# Momentum-conserving notional nozzle of an underexpanded leak

A choked leak leaves its opening at a pressure $p_e$ above the ambient pressure $p_a$. The task is to replace it by a notional nozzle: a uniform stream at pressure $p_a$ that carries the same mass flow and accounts for the full axial force on the gas. We seek its speed $u_n$ and its area $A_n$.

At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

Subscript $e$ denotes the exit plane of the opening, $n$ the notional plane downstream, and $0$ the gas at rest in the cylinder. All pressures are absolute, and the downstream direction is positive.

1. The flow is steady. Over each of the planes $e$ and $n$, the velocity is axial, and velocity, pressure and density are uniform.
2. The exit is choked and underexpanded: $u_e=c_e$, the local speed of sound, and $p_e>p_a$.
3. The gas is perfect with constant heat capacities. Thus $p=\rho R_sT$ and $c^2=\gamma p/\rho$, where $R_s=k_B/m$, $m$ is the molecular mass and $\gamma=c_p/c_v>1$.
4. A lateral surface runs from the rim of the opening to the rim of plane $n$. No gas crosses it, so there is no entrainment. The pressure on it is $p_a$, and it carries no shear force.
5. The pressure at plane $n$ is $p_a$. No body force acts along the axis.
6. A notional temperature $T_n$ is chosen. It sets the density $\rho_n=p_a/(R_sT_n)$.

The control volume is the region enclosed by plane $e$, the lateral surface and plane $n$. Shocks may lie inside it, because the balances below use only what happens on its boundary.

## 2. Mass balance

**Predict:** gas enters through $e$ and leaves through $n$. What does steady flow require?

No mass accumulates and none crosses the lateral surface, so

$$
\dot m=\rho_e c_eA_e=\rho_n u_nA_n. \tag{1}
$$

This is one equation for two unknowns, $u_n$ and $A_n$. A second balance is needed.

## 3. Pressure force on the control volume

**Predict:** the lateral surface has an unspecified shape. Must we know that shape to find the axial pressure force?

Let $\mathbf n$ be the outward unit normal. The pressure force on the enclosed gas is

$$
\mathbf F=-\oint p\,\mathbf n\,dS .
$$

For any closed surface $\oint\mathbf n\,dS=0$, so subtracting the constant $p_a$ from the pressure leaves the force unchanged:

$$
\mathbf F=-\oint (p-p_a)\,\mathbf n\,dS .
$$

The integrand vanishes on the lateral surface and on plane $n$, where $p=p_a$. Plane $e$ remains. Its outward normal points upstream, so the two minus signs combine to give

$$
F=(p_e-p_a)A_e. \tag{2}
$$

The shape has dropped out.

You can confirm this by adding the three contributions separately. Plane $e$ gives $+p_eA_e$, plane $n$ gives $-p_aA_n$, and the lateral surface gives $+p_a(A_n-A_e)$. Their sum is again (2).

## 4. Momentum balance

**Predict:** will $u_n$ be larger or smaller than $c_e$?

In steady flow the net axial force equals the momentum leaving per unit time minus the momentum entering per unit time:

$$
\dot m u_n-\dot m c_e=(p_e-p_a)A_e. \tag{3}
$$

The right side is positive because $p_e>p_a$, so the gas speeds up. Dividing by $\dot m=\rho_ec_eA_e$ gives

$$
u_n=c_e+\frac{p_e-p_a}{\rho_ec_e}. \tag{4}
$$

**Predict:** which property of the choked exit removes $\rho_e$ from this expression?

Factor out $c_e$:

$$
u_n=c_e\left[1+\frac{p_e-p_a}{\rho_ec_e^2}\right].
$$

The sound-speed relation gives $\rho_ec_e^2=\gamma p_e$. Therefore

$$
\boxed{\,u_n=c_e\left[1+\frac{1}{\gamma}\left(1-\frac{p_a}{p_e}\right)\right]\,} \tag{5}
$$

Two limits test the form. As $p_a/p_e\to1$, the pressure force disappears and $u_n\to c_e$. As $p_a/p_e\to0$, the bracket tends to $1+1/\gamma$. For every underexpanded exit with $p_a>0$,

$$
1<\frac{u_n}{c_e}<1+\frac1\gamma. \tag{6}
$$

## 5. Notional area

**Predict:** of $u_n$ and $A_n$, which depends on the chosen temperature $T_n$?

Equation (5) does not contain $T_n$, so the exit state and the ambient pressure fix the speed. The area follows from (1):

$$
\boxed{\,\frac{A_n}{A_e}=\frac{\rho_ec_e}{\rho_nu_n},\qquad \rho_n=\frac{p_a}{R_sT_n}\,} \tag{7}
$$

The temperature enters through $\rho_n$. Substituting $\rho_e=p_e/(R_sT_e)$ and (5) makes the dependence explicit:

$$
\frac{A_n}{A_e}=\frac{p_e}{p_a}\,\frac{T_n}{T_e}\,
\frac{1}{1+\frac1\gamma\left(1-\frac{p_a}{p_e}\right)}. \tag{8}
$$

At fixed exit and ambient conditions, the area is proportional to $T_n$. For circular planes, the diameters obey $D_n=D_e\sqrt{A_n/A_e}$.

## 6. Exit state from the cylinder state

To use the result we need $T_e$, $p_e$ and $c_e$. Add a seventh premise: between the cylinder and plane $e$, the flow is adiabatic and reversible, with no shaft work and no change of height.

From $c_p-c_v=R_s$ and $\gamma=c_p/c_v$ it follows that $c_p=\gamma R_s/(\gamma-1)$. The energy balance per unit mass is

$$
c_pT_0=c_pT_e+\frac{c_e^2}{2}.
$$

**Predict:** what fraction of $T_0$ remains at the exit?

Insert $c_e^2=\gamma R_sT_e=(\gamma-1)c_pT_e$:

$$
T_0=T_e\left(1+\frac{\gamma-1}{2}\right)
\quad\Longrightarrow\quad
T_e=\frac{2T_0}{\gamma+1}. \tag{9}
$$

For a reversible adiabatic change, $c_p\,dT=dp/\rho=R_sT\,dp/p$. Hence

$$
\frac{dp}{p}=\frac{\gamma}{\gamma-1}\frac{dT}{T}.
$$

Integrating from the cylinder to the exit gives

$$
p_e=p_0\left(\frac{2}{\gamma+1}\right)^{\gamma/(\gamma-1)}. \tag{10}
$$

## 7. Two choices of notional temperature

**Choice A: adiabatic.** Suppose no heat crosses the boundary between planes $e$ and $n$. The lateral surface is stationary and no gas crosses it, so the ambient pressure does no work there. The energy balance is then

$$
c_pT_n+\frac{u_n^2}{2}=c_pT_0.
$$

**Predict:** since $u_n>c_e$, is $T_n$ above or below $T_e$?

It is below: a larger kinetic energy leaves less enthalpy. To obtain the value, use (9) to write

$$
\frac{c_e^2}{2c_pT_0}=\frac{\gamma-1}{2}\,\frac{T_e}{T_0}=\frac{\gamma-1}{\gamma+1}.
$$

With (5), the energy balance becomes

$$
\frac{T_n}{T_0}=1-\frac{\gamma-1}{\gamma+1}
\left[1+\frac1\gamma\left(1-\frac{p_a}{p_e}\right)\right]^2. \tag{11}
$$

As $p_a/p_e\to0$, the right side tends to

$$
1-\frac{\gamma-1}{\gamma+1}\,\frac{(\gamma+1)^2}{\gamma^2}
=1-\frac{\gamma^2-1}{\gamma^2}=\frac1{\gamma^2}.
$$

By (6), $T_n$ stays above $T_0/\gamma^2$, so choice A yields a positive temperature for every underexpanded exit.

**Choice B: cylinder temperature.** Set $T_n=T_0$. The stream at $n$ then carries the enthalpy $c_pT_0$ plus the kinetic energy $u_n^2/2$, while the cylinder supplies $c_pT_0$. This choice therefore implies a heat input of $u_n^2/2$ per unit mass between the planes. Mass and momentum remain balanced, since (1) and (3) hold for either choice.

## 8. Illustration: nitrogen from a cylinder at 100 bar

Nitrogen at 100 bar and 293 K leaks through a round opening of diameter 1 mm into surroundings at 1.013 bar. The molecular mass is 28.01 amu. The gas is modelled as perfect with an assumed $\gamma$ of 1.4, so the results below belong to this model.

**Exit state.** Equations (9) and (10), with the gas law and the sound-speed relation, give:

| Quantity | Value |
|---|---|
| $T_e$ | 244 K |
| $p_e$ | 52.8 bar |
| $\rho_e$ | 72.9 kg/m³ |
| $c_e$ | 319 m/s |
| $\dot m$ | 18.2 g/s |

The exit pressure exceeds the ambient pressure, as premise 2 requires.

**Notional speed.** The bracket in (5) equals 1.701, so $u_n$ is 542 m/s.

**Predict:** choice B has the warmer notional stream. Which choice gives the larger nozzle?

At equal pressure the warmer gas is less dense. The same mass flow at the same speed then needs a larger area, so choice B gives the larger nozzle:

| Quantity | A: adiabatic | B: $T_n=T_0$ |
|---|---|---|
| $T_n$ | 152 K | 293 K |
| $\rho_n$ | 2.25 kg/m³ | 1.16 kg/m³ |
| $A_n/A_e$ | 19.1 | 36.8 |
| $D_n$ | 4.37 mm | 6.07 mm |

**Momentum check.** The exit stream carries a momentum flow $\dot mc_e$ of 5.81 N, and the pressure force $(p_e-p_a)A_e$ adds 4.07 N. The notional stream carries $\dot mu_n$, which is 9.88 N and equals their sum within rounding. For this model leak, the adiabatic momentum-conserving notional nozzle therefore has a diameter of 4.37 mm and a uniform speed of 542 m/s.

The notional diameter $D_n$ is plotted against the cylinder pressure $p_0$ for both choices of $T_n$, with the opening diameter fixed at 1 mm, the cylinder temperature at 293 K, the ambient pressure at 1.013 bar and $\gamma$ at 1.4. Both diameters grow with cylinder pressure. Choice B gives the larger nozzle throughout, and the gap between the two widens as the pressure rises.

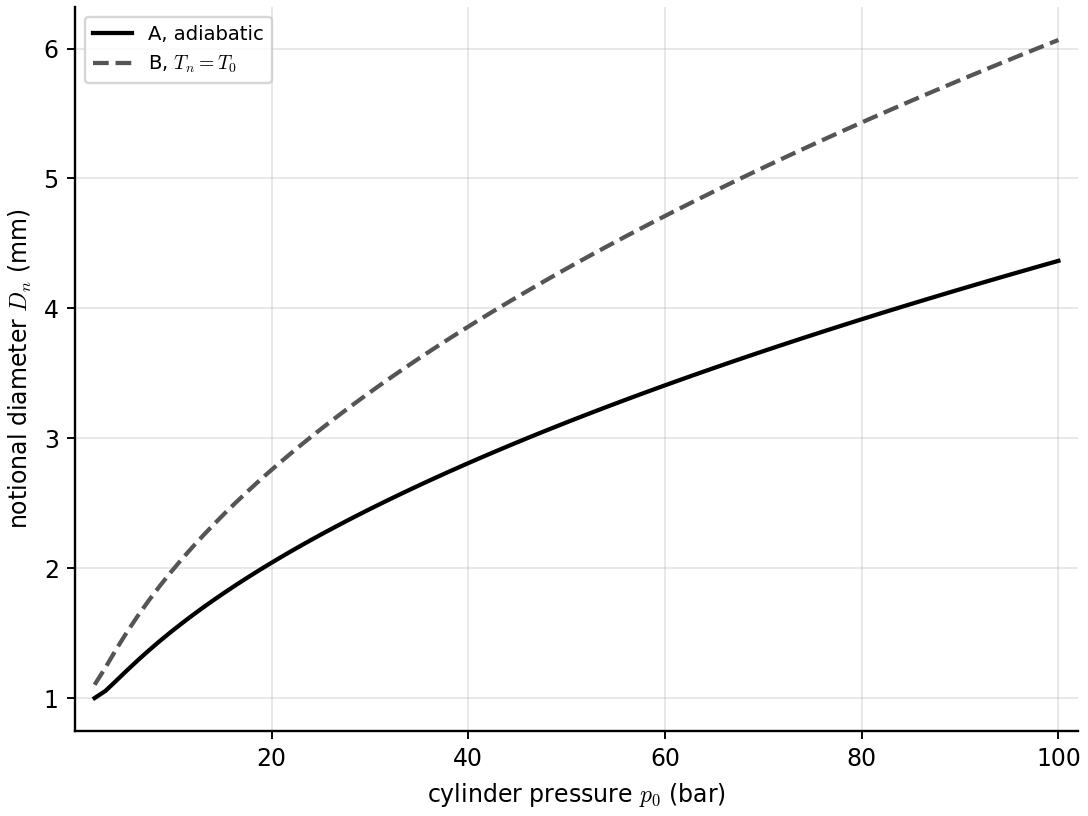

